Question

How does the Shiba–Rusinov level turn into a band at finite impurity concentration?

One classical spin in an s-wave superconductor binds a state at an energy ε₀Δ inside the gap. What happens to this level when there are n randomly oriented spins per unit volume? I would like to see the equation for the averaged Green function derived with every factor in place, and to get from it the width of the band and the number of states in it. Does Tc still follow the Abrikosov–Gorkov equation when each spin scatters strongly? And what do the numbers look like for a model of a Mn-implanted Pb film?

Answer

Under the premises below, the impurities enter the density of states and the gap equation through the level position ε₀ and one energy, Γ = n(1 − ε₀²)/(2πN₀), where N₀ is the normal density of states per spin. At low concentration the level spreads into a semicircular band of full width Δ√(8Γ/Δ)(1 − ε₀²)^(1/4), and Tc obeys the Abrikosov–Gorkov equation with this Γ.

1. Premises and conventions

(a) The host is a homogeneous s-wave BCS superconductor. Its normal-state density of states N₀, counted per spin and per unit volume, is constant in the band energy ξ. This energy is measured from the Fermi level and integrated symmetrically from −∞ to ∞.

(b) The electrons attract through a contact interaction of strength v, and λ = vN₀. Frequency sums in the gap equation are cut off at an energy E_D. We take the weak-coupling limit, in which E_D is large compared with Δ, kT and Γ. Here k is Boltzmann's constant.

(c) Each impurity is a static classical spin at a point rᵢ, directed along a unit vector mᵢ. It acts on an electron through Jσ·mᵢ δ(r − rᵢ), with the length of the spin absorbed in J. There is no potential scattering. The positions are uniformly random with density n, and the directions are independent and isotropic.

(d) The order parameter Δ is real, positive and uniform in space. It is fixed by the impurity-averaged gap equation, so it depends on n and T.

(e) The average is taken in the self-consistent T-matrix approximation. Repeated scattering from one impurity is summed to all orders, with the averaged Green function between the scattering events. Diagrams in which the scattering sequences of different impurities cross are left out.

The complex energy is z. Retarded functions have z = E + i0, and Matsubara functions have z = iωⱼ with ωⱼ = (2j + 1)πkT.

In the Nambu basis Ψ = (ψ↑, ψ↓, ψ↓†, −ψ↑†), with Pauli matrices τ in particle-hole space and σ in spin space, the mean-field Hamiltonian is ½∫Ψ†HΨ d³r with

  H = ξτ₃ + Δτ₁ + Σᵢ Jσ·mᵢ δ(r − rᵢ).   (1)

The hole block is minus the time reverse of the electron block. The spin is odd under time reversal, so the exchange term has the same sign in both blocks and carries no τ₃.

2. The averaged Green function

Try a self-energy of the form Σ = Σ₀ + Σ₁τ₁; section 4 shows that this form reproduces itself. With z̃ = z − Σ₀ and Δ̃ = Δ + Σ₁, Dyson's equation gives

  G = (z̃ − ξτ₃ − Δ̃τ₁)⁻¹ = (z̃ + ξτ₃ + Δ̃τ₁)/(z̃² − Δ̃² − ξ²).   (2)

A point impurity couples to the local function g = N₀∫G dξ. The term in τ₃ is odd in ξ and drops out. The remaining integral is

  ∫dξ/(z̃² − Δ̃² − ξ²) = −π/√(Δ̃² − z̃²),

where the root has a positive real part. Define u = z̃/Δ̃, and let √(1 − u²) stand for √(Δ̃² − z̃²)/Δ̃. Then

  g = −πN₀ (u + τ₁)/√(1 − u²).   (3)

The density of states per spin is −1/π times the imaginary part of the electron element g₁₁ at z = E + i0:

  N(E) = N₀ Im[u/√(1 − u²)].   (4)

Without impurities u = z/Δ, and (4) is the BCS density of states. With impurities we follow the solution u(z) that is analytic in the upper half-plane and goes over into z/Δ as n → 0.

3. The T-matrix of one spin

Write V = Jσ·m. The series V + VgV + VgVgV + … sums to t = (1 − Vg)⁻¹V. Since g contains no spin matrix, it commutes with V, and V² = J². Multiplying numerator and denominator by 1 + Vg gives

  t = (V + J²g)/(1 − J²g²).   (5)

The direction m now appears in the single term V, which averages to zero. Hence ⟨t⟩ = J²g/(1 − J²g²).

This is a function of τ₁, so we evaluate it on the eigenvectors τ₁ = ±1. There (3) gives

  g± = −πN₀ (u ± 1)/√(1 − u²),
  J²g±² = γ² (1 ± u)/(1 ∓ u),

with the dimensionless coupling γ = πN₀|J|. Introduce

  η = (1 − γ²)/(1 + γ²),  ε₀ = |η|,

and assume 0 < ε₀ < 1. The denominator of ⟨t⟩ becomes

  1 − J²g±² = (1 + γ²)(η ∓ u)/(1 ∓ u).

Using (u ± 1)(1 ∓ u) = ±(1 − u²) and γ²/(1 + γ²) = (1 − η)/2, we obtain

  ⟨t⟩± = ∓ [(1 − η)/(2πN₀)] √(1 − u²)/(η ∓ u).   (6)

For one impurity in a clean host, u = z/Δ, and the poles of (6) lie at z = ±ε₀Δ. This is the Shiba–Rusinov level, which identifies ε₀ as its energy in units of Δ.

4. Self-consistency at finite concentration

Premise (e) says that Σ = n⟨t⟩, with the u in (6) belonging to the averaged medium. This Σ is a function of τ₁ with no spin structure, as assumed in section 2. Its components are half the sum and half the difference of the two eigenvalues. With the abbreviations

  A = n(1 − η)/(2πN₀),  K = √(1 − u²)/(ε₀² − u²),

they are Σ₀ = −AuK and Σ₁ = −AηK. Therefore

  z̃ = z + AuK,  Δ̃ = Δ − AηK.   (7)

Insert these into z̃ = uΔ̃:

  z + AuK = uΔ − AηuK,
  z = uΔ − A(1 + η)uK.

The coefficient A(1 + η) contains (1 − η)(1 + η) = 1 − ε₀², so the sign of η drops out. With w = z/Δ, the result is

  w = u [1 − ζ √(1 − u²)/(ε₀² − u²)],   (8)

  ζ = Γ/Δ,  Γ = n(1 − ε₀²)/(2πN₀).   (9)

Equations (4) and (8) determine the spectrum for a given Δ.

In terms of the coupling, 1 − ε₀² = 4γ²/(1 + γ²)², so Γ is unchanged by γ → 1/γ. For γ → 0 it tends to the second-order result 2πnN₀J². Letting ε₀ → 1 at fixed Γ turns (8) into w = u[1 − ζ/√(1 − u²)], the Abrikosov–Gorkov equation for u.

5. Gaps and band edges

In an energy interval without states, the spectral representation makes g real. By (3), both u/√(1 − u²) and 1/√(1 − u²) are then real, so u is real and |u| < 1. The same representation gives dg₁₁/dE = −∫N(E′)dE′/(E − E′)² < 0. Thus u/√(1 − u²) has to increase with E inside a gap.

Differentiating (8) with the positive root gives

  dw/du = 1 − ζ/Z(u),
  Z(u) = (ε₀² − u²)² √(1 − u²)/(ε₀² + bu²),   (10)

where b = 1 − 2ε₀². The denominator of Z is linear in u² and takes the positive values ε₀² at u² = 0 and 1 − ε₀² at u² = 1, so Z ≥ 0.

With the positive root, u/√(1 − u²) increases with u, and a gap requires dw/du > 0. With the negative root, dw/du = 1 + ζ/Z is positive while u/√(1 − u²) decreases with u, so that choice is excluded. The gaps are therefore the images under (8) of the intervals where Z(u) > ζ; these intervals grow into the clean solution u = w as ζ → 0. The edges are the roots of

  Z(u) = ζ.   (11)

Equation (8) is odd in u, so the spectrum is even in E and it suffices to count the roots with u > 0. Put y = u². Then

  d ln Z/dy = P(y)/[2(y − ε₀²)(1 − y)(ε₀² + by)],
  P(y) = −3by² + 2(1 − 5ε₀² + ε₀⁴)y + 3ε₀²(2 − ε₀²).   (12)

At three points the sign of P is evident:

  P(0) = 3ε₀²(2 − ε₀²) > 0,
  P(ε₀²) = 8ε₀²(1 − ε₀²)² > 0,
  P(1) = −(1 − ε₀²)² < 0.

As P has degree at most two, it has one zero yₘ between ε₀² and 1 and none between 0 and ε₀². So Z falls monotonically from ε₀² at u = 0 to zero at u = ε₀. It then rises to a single maximum ζₘ = Z(√yₘ) and falls to zero again at u = 1.

If ζ is below both ε₀² and ζₘ, equation (11) has three roots, ordered as 0 < u₁ < ε₀ < u₂ < u₃ < 1. Let E₁, E₂ and E₃ be the corresponding values of Δw. The spectrum at positive energy consists of

  a lower gap for 0 ≤ E < E₁,
  the impurity band for E₁ < E < E₂,
  an upper gap for E₂ < E < E₃,
  the continuum for E > E₃.

By (8), w < u for 0 < u < ε₀, and w > u for ε₀ < u < 1. Hence E₁ < ε₀Δ < E₂: the band surrounds the single-impurity level. Between u₃ and 1 the function w decreases to w(1) = 1, so E₃ > Δ.

The two gaps close separately. At ζ = ζₘ the roots u₂ and u₃ coalesce, and the band joins the continuum. At ζ = ε₀² the root u₁ reaches zero, and the spectrum becomes gapless.

6. The band at low concentration

To isolate the pole at u = ε₀, write (8) as

  w = u + ζh(u)/(u − ε₀),  h(u) = u√(1 − u²)/(u + ε₀).

Put u = ε₀ + x, w = ε₀ + δ and s = √(1 − ε₀²). For |x| small compared with both ε₀ and 1 − ε₀, replace h(u) by h(ε₀) = s/2. This gives

  δ = x + R²/(4x),  R² = 2ζs.   (13)

The two retained terms are of order √ζ when x is of order R. The next term in the expansion of h adds the constant ζh′(ε₀) to δ, which is of order ζ and shifts the band without changing its width.

Equation (13) is the quadratic x² − δx + R²/4 = 0. Its roots are complex for |δ| < R, and the one that makes N(E) positive is

  x = ½[δ + i√(R² − δ²)].

It has |x| = R/2 throughout the band, so the expansion requires R ≪ ε₀ and R ≪ 1 − ε₀. The edges lie at δ = ±R. The band is thus centred on ε₀Δ and has the full width

  W = 2RΔ = Δ √(8ζ) (1 − ε₀²)^(1/4).   (14)

Substituting (9) gives W = 2(1 − ε₀²)^(3/4) √(nΔ/(πN₀)), so the width grows as √n.

The derivative of u/√(1 − u²) at u = ε₀ is 1/s³. To first order in x, equation (4) therefore reads N = N₀ Im x/s³, which is a semicircle:

  N(E) = N₀ √(R² − δ²)/(2s³),  δ = E/Δ − ε₀.   (15)

The area under √(R² − δ²) is πR²/2. Counting both spin directions, the weight of the band is

  2∫N dE = N₀Δ πR²/(2s³) = πN₀Γ/(1 − ε₀²) = n/2.   (16)

The mirror band at −ε₀Δ carries another n/2. Together they hold the weight of one state per impurity, whatever the value of J.

7. The transition temperature

On the imaginary axis put z = iω and u = iU, with ω > 0. Equation (8) becomes

  ω = ΔU − Γf(U),  f(U) = U√(1 + U²)/(ε₀² + U²).   (17)

We take U > 0 and the positive root. The first of equations (7) then makes z̃/i positive, so Δ̃ = z̃/u is positive, in agreement with the root convention of section 2.

The order parameter is Δ = −v⟨ψ↓ψ↑⟩, and this average is kT times the frequency sum of the τ₁ coefficient of g. By (3) that coefficient is −πN₀/√(1 + U²). Negative frequencies contribute as much as positive ones, so

  Δ = 2πλkT Σⱼ 1/√(1 + Uⱼ²),  0 < ωⱼ < E_D.   (18)

Define Tc as the temperature at which (18), linearised in Δ, is satisfied. Since f > 0, equation (17) gives U > ω/Δ, so U → ∞ as Δ → 0. In this limit f → 1 for any ε₀, and

  1/√(1 + U²) → Δ/(ω + Γ).

The level position has disappeared except through Γ. Cancelling Δ in (18) leaves

  1/λ = Σⱼ 1/(j + ½ + ρ),  ρ = Γ/(2πkTc),

where j runs from 0 to M − 1 and M = E_D/(2πkTc). In terms of the digamma function ψ, the sum is ψ(M + ½ + ρ) − ψ(½ + ρ). By premise (b) the first term becomes ln M, so

  1/λ = ln[E_D/(2πkTc)] − ψ(½ + ρ).   (19)

For Γ = 0 use ψ(½) = −C − 2 ln 2, where C is Euler's constant. The clean transition temperature is then

  kTc₀ = (2/π) exp(C) E_D exp(−1/λ).   (20)

Subtracting the clean version of (19) from (19) itself removes λ and E_D:

  ln(Tc₀/Tc) = ψ(½ + Γ/(2πkTc)) − ψ(½).   (21)

This is the Abrikosov–Gorkov equation, with the Γ of (9). No expansion in J was made in reaching it.

For small Γ, the derivative ψ′(½) = π²/2 gives

  k(Tc₀ − Tc) = πΓ/4.   (22)

For Tc → 0 we have ψ(½ + ρ) → ln ρ, and (19) becomes 1/λ = ln(E_D/Γ). The transition temperature therefore vanishes at

  Γc = E_D exp(−1/λ).   (23)

8. The order parameter at zero temperature

Because ζ contains the actual Δ, we need (18) at T = 0 to obtain the band in energy units. The sum becomes an integral over p = ω/Δ:

  1/λ = ∫dp/√(1 + U²),  0 < p < E_D/Δ,

with p = U − ζf(U). Differentiation gives

  f′(U) = [ε₀² + (2ε₀² − 1)U²]/[√(1 + U²)(ε₀² + U²)²].

The numerator is at most ε₀² + U², so f′ ≤ 1/ε₀². For ζ ≤ ε₀², therefore, p increases monotonically from zero with U, and we may use U as the integration variable, with dp = (1 − ζf′)dU.

In the limit of premise (b), the first term integrates to ln(2E_D/Δ). In the second term the upper limit can be sent to infinity. Integration by parts produces no boundary term, because f/√(1 + U²) vanishes at both ends, and partial fractions give

  ∫f′ dU/√(1 + U²) = ∫U² dU/[(1 + U²)(ε₀² + U²)] = π/[2(1 + ε₀)],

with both integrals taken from 0 to ∞. Thus 1/λ = ln(2E_D/Δ) − πζ/[2(1 + ε₀)]. The clean gap is Δ₀ = 2E_D exp(−1/λ), so Γc = Δ₀/2, and for ζ ≤ ε₀²

  Δ = Δ₀ exp(−πζ/[2(1 + ε₀)]),
  Γ = Δ₀ ζ exp(−πζ/[2(1 + ε₀)]).   (24)

The second expression increases with ζ up to ζ = 2(1 + ε₀)/π, which exceeds ε₀² because ε₀² < (1 + ε₀)/2. Within this range, each concentration therefore corresponds to one value of ζ.

9. Numbers for a model of a Mn-implanted Pb film

Treat the film as a homogeneous bulk superconductor obeying premises (a) to (e), with the Mn atoms as the classical spins. For the cutoff take E_D = kθ, where θ = 105 K is the Debye temperature of Pb (compiled value, Wikipedia). The remaining parameters are assumed:

  pairing strength λ = 0.35,
  density of states N₀ = 2 × 10²² eV⁻¹ cm⁻³ per spin,
  exchange coupling γ = 0.5.

The results below belong to this model and are not measured properties of Mn in Pb. Let the implanted concentration be n = 2 × 10¹⁸ cm⁻³.

The clean model has Tc₀ = 6.84 K by (20), and Δ₀ = 1.039 meV. The level lies at ε₀ = 0.60, and (9) gives Γ = 0.0102 meV. Solving (21) shows that Tc is lowered by 0.0930 K; the linear formula (22) gives 0.0928 K.

At T = 0, equation (24) gives ζ = 0.00990 and Δ = 1.029 meV. The low-concentration band is centred on ε₀Δ = 0.618 meV. Its half-width parameter is R = 0.126, to be compared with ε₀ = 0.60 and 1 − ε₀ = 0.40. By (14) the full width is

  W = 0.259 meV,

and by (15) the density of states at the centre of the band is 0.123 N₀.

Solving (11) numerically and inserting the roots in (8) gives the edges without the expansion: E₁ = 0.488 meV and E₂ = 0.746 meV. Their separation is 0.258 meV, which (14) exceeds by 0.54 percent. The continuum begins at E₃ = 1.029 meV, so an upper gap of 0.283 meV separates it from the band.

The band edges E₁ and E₂ from (11) and (8) are compared in the figure with the low-concentration edges ε₀Δ ± W/2 from (14), as functions of n at T = 0, with ε₀ = 0.60 and Δ₀ = 1.039 meV held fixed and Δ taken from (24). The two agree where the band first opens as √n, and (14) increasingly overestimates the width as n grows. The continuum edge E₃ falls while E₂ rises, so the upper gap has almost closed at the right end of the plot.

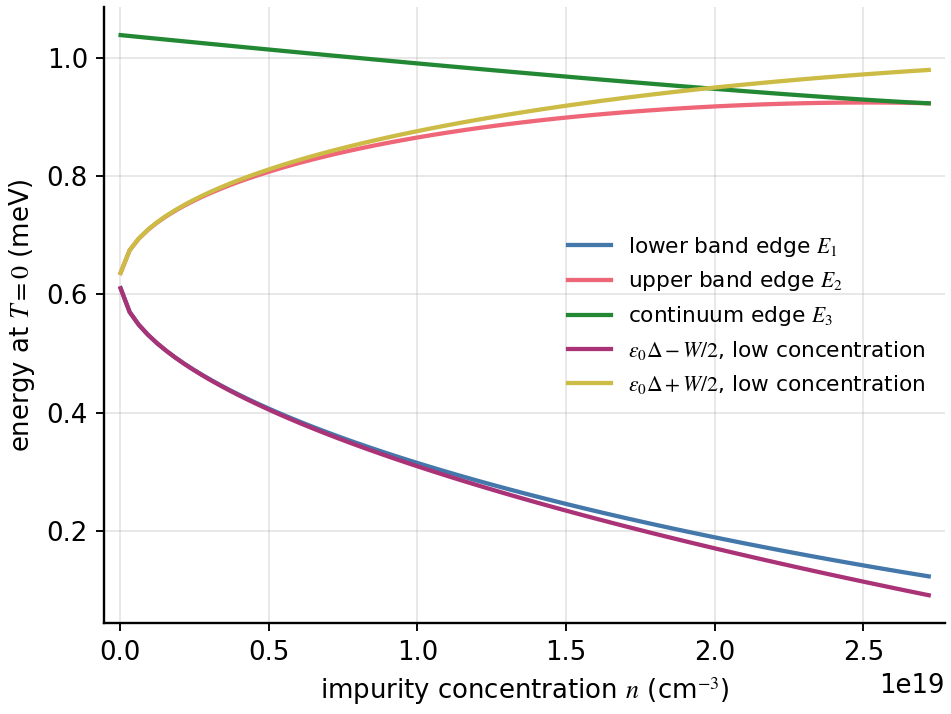

The zero of (12) gives ζₘ = 0.156, which is below ε₀² = 0.36. In this model the upper gap therefore closes first as the concentration rises. Converting ζ to n with (24) and (9), the band at T = 0 joins the continuum at n = 2.73 × 10¹⁹ cm⁻³ and reaches zero energy at n = 5.16 × 10¹⁹ cm⁻³. By (23), Tc vanishes at the still higher concentration n = 1.02 × 10²⁰ cm⁻³.